Dear colleague,

Under deep isotropic etching, the relief of Gaussian random striations, whose profile has Gaussian covariance and extends without limit across them, falls as the inverse square root of a logarithm of depth, whereas that of a periodic ripple falls as the inverse depth.

## Model and dimensionless groups

The solid lies below a profile $h(x)$, with $x$ running across the striations. Each cycle removes the same thickness along the local normal, without noise or redeposition; the total is $D$. The initial profile $h_0$ extends over the whole $x$ axis and is stationary and Gaussian, with zero mean and covariance $\sigma^2e^{-x^2/\xi^2}$. Its slope and curvature therefore have variances $2\sigma^2/\xi^2$ and $12\sigma^2/\xi^4$.

Huygens' construction gives, for $g=h+D$,

$$g(x)=\min_{|y|\le D}\left[h_0(x+y)+D-\sqrt{D^2-y^2}\right]\simeq\min_y\left[h_0(x+y)+\frac{y^2}{2D}\right].$$

The three lengths form two groups,

$$s=\sigma/\xi,\qquad \tau=\sigma D/\xi^2.$$

The omitted quartic term is a fraction $y^2/4D^2$ of the parabola, initially $s^2/2$ on average. For $s\ll1$ I drop it. With $w$ the rms relief and $L$ the mean cusp spacing, $w/\sigma$ and $L/\xi$ then depend on $\tau$ alone.

## Shallow removal

A point $x_0$ moves to $x=x_0+Dh_0'$, at height $g=h_0+Dh_0'^2/2$. Cusps arise from folds, where the Jacobian $J=1+Dh_0''$ is negative. Folds occupy a fraction $\tfrac12\operatorname{erfc}[1/(\sqrt{24}\,\tau)]$ of the initial line, which vanishes faster than any power of $\tau$. Without them, Gaussian averages weighted by $J$ give $\langle g\rangle=-\sigma\tau$ and $\langle g^2\rangle=\sigma^2(1-\tau^2)$, so

$$w=\sigma\sqrt{1-2\tau^2}\simeq\sigma(1-\tau^2).$$

Smoothing starts at second order. This regime ends at $\tau_c=1/\sqrt{12}$, where $D$ times the rms curvature reaches one.

## Deep removal

Each deep valley emits a parabola, and the lowest parabola forms the surface. By Rice's formula, the number of excursions below $-v\sigma$ per unit length is

$$n(v)=e^{-v^2/2}/\ell,\qquad \ell=\sqrt2\,\pi\xi.$$

I take these valleys as independent Poisson points, their limiting distribution at large $v$. Their bottom radius $R\simeq\xi^2/2v\sigma$ replaces $D$ by $D+R$, a relative change $1/2v\tau$ that I drop.

The mean number of parabolas passing below $-v\sigma$ at a given $x$ is

$$\Lambda(v)=\int n\!\left(v+\frac{y^2}{2\sigma D}\right)dy=\frac1\pi\sqrt{\frac{\tau v}{2}}\,e^{-v^2/4}K_{1/4}\!\left(\frac{v^2}{4}\right)\simeq\sqrt{\frac{\tau}{\pi v}}\,e^{-v^2/2}\left(1-\frac{3}{8v^2}\right),$$

where $K_{1/4}$ is a modified Bessel function. The probability of $g>-v\sigma$ is $e^{-\Lambda}$; I omit heights $g>0$, of probability $e^{-\Lambda(0)}$. Evaluated at the local depth $v=-g/\sigma$, $\Lambda$ is thus exponentially distributed with unit mean. Hence $G=\ln\Lambda$ has mean $-\gamma$, variance $\pi^2/6$ and third cumulant $-2\zeta(3)$, with Euler's constant $\gamma$ and Riemann's function $\zeta$.

Define the typical scaled depth $u$ by

$$u\,e^{u^2}=\tau/\pi.$$

For $u\gg1$, inverting $\Lambda(v)$ gives

$$v=u-\frac Gu-\frac{G^2-G+3/4}{2u^3}+\dots,$$

whose variance yields

$$w\simeq\frac{\pi\sigma}{\sqrt6\,u}\left(1-\frac b{u^2}\right),\qquad b=\frac12+\gamma+\frac{6\zeta(3)}{\pi^2}.$$

A cusp is a crossing of two parabolas with none below. Their slopes differ by $|y_1-y_2|/D$. With $\rho(y)=-n'(v+y^2/2\sigma D)$, counting pairs gives

$$\frac1L=\int dv\,e^{-\Lambda}\iint\rho(y_1)\rho(y_2)\frac{|y_1-y_2|}{2\sigma D}\,dy_1dy_2.$$

Integration by parts in $y$ and then $v$ turns this into $1/L=\langle M\rangle$, where

$$M=\int n^2\!\left(v+\frac{y^2}{2\sigma D}\right)dy\simeq\frac{\Lambda^2}{2}\sqrt{\frac{v}{\pi\sigma D}}\left(1+\frac{9}{16v^2}\right).$$

Using $\langle\Lambda^2\rangle=2$ and $\langle\Lambda^2G\rangle=3-2\gamma$,

$$L\simeq\sqrt{\frac{\pi\sigma D}{u}}\left(1-\frac{\gamma/2-3/16}{u^2}\right).$$

At leading order $e^{u^2/2}=L/\pi\xi$, so

$$\boxed{L\simeq\frac{\sqrt{\pi\sigma D}}{[2\ln(L/\pi\xi)]^{1/4}},\qquad w\simeq\frac{\pi\sigma}{\sqrt{12\ln(L/\pi\xi)}}.}$$

The winning offsets $y$ have variance $\sigma D/u$, so the quartic fraction is now $\sigma/4uD$. The law therefore extends to steep profiles, $s\gg1$, once $D\gg\sigma$ and $u\gg1$.

## Periodic profiles

A sinusoidal ripple of small slope and period $\lambda$ has equally deep troughs. For $D$ far above their radius it becomes a chain of arcs $y^2/2D$, $|y|\le\lambda/2$, with

$$w_{\rm rip}=\frac{\lambda^2}{12\sqrt5\,D}.$$

The random profile obeys the similar relation $w\simeq L^2/(\sqrt6\,D)$, but deeper valleys capture shallower ones, and $L^2$ grows almost as fast as $D$. If the random profile repeats with period $W\gg\xi$, capture ends when $L\sim W$, at

$$D\sim\frac{W^2}{\pi\sigma}\sqrt{2\ln(W/\pi\xi)}.$$

Well beyond this depth, and for $D\gg W$, the deepest valley of each period supplies one parabolic arc, so the ripple law applies with $\lambda=W$.

## Your Al₂O₃ wall

Take $\xi$ = 10 nm, an assumed $\sigma$ = 2 nm and an assumed removal of 0.1 nm per cycle, so that $s$ = 0.20. The following numbers belong to this model.

Removing 5 nm leaves $w$ = 1.98 nm. The shallow regime ends at 14.4 nm, or 144 cycles. The deep expansion needs $u^2\gg b$, where $b$ = 1.81; the crossover $u^2=b$ lies at $\tau=\pi\sqrt b\,e^b$ = 25.8, or $D$ = 1.29 µm.

In the table, $L$ and $w$ are averages over $v>0$ with the unexpanded $\Lambda$ and $M$. The leading term is $\pi\sigma/(\sqrt6\,u)$, and the ripple has $\lambda=\ell$ = 44.4 nm.

| $D$ (µm) | $u$ | $L$ (nm) | $w$ (nm) | Leading term of $w$ (nm) | $w_{\rm rip}$ (nm) |
|---|---|---|---|---|---|
| 10 | 1.88 | 186 | 1.08 | 1.37 | 0.00736 |
| 100 | 2.37 | 515 | 0.902 | 1.08 | 7.36 × 10⁻⁴ |
| 1000 | 2.78 | 1500 | 0.794 | 0.922 | 7.36 × 10⁻⁵ |

From the first row to the last, the ripple's relief falls by a factor of 100, and the random relief by a factor of 1.36.

The two laws of deep removal are compared in the plot of relief against $D$, for $\sigma$ = 2 nm, $\xi$ = 10 nm and $\lambda=\ell$ = 44.4 nm. On logarithmic axes the ripple's relief is a straight line of slope $-1$, whereas the leading term for the random striations is almost flat. The points, the tabulated values with the unexpanded $\Lambda$, lie somewhat below that term and fall about as slowly.

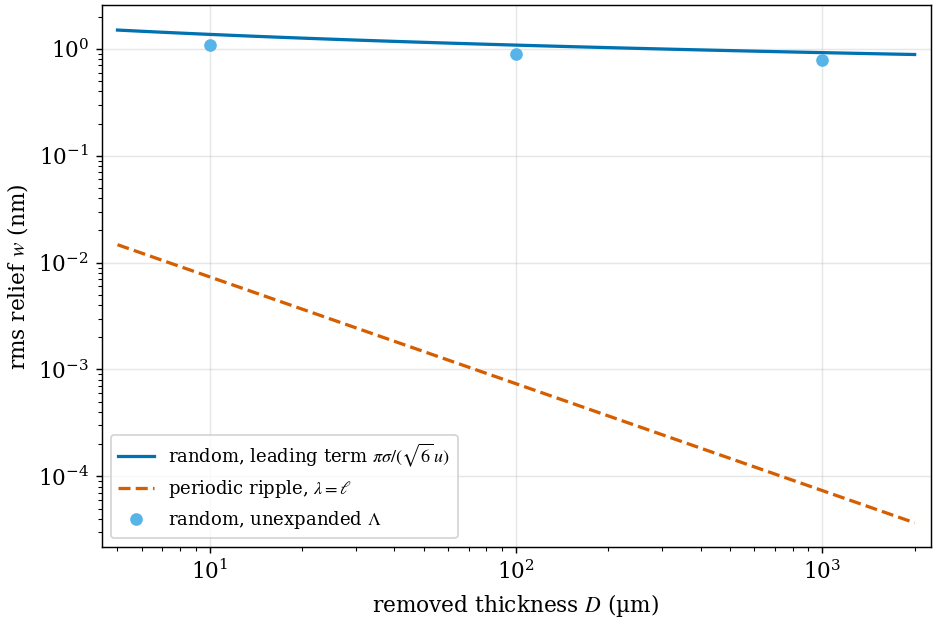

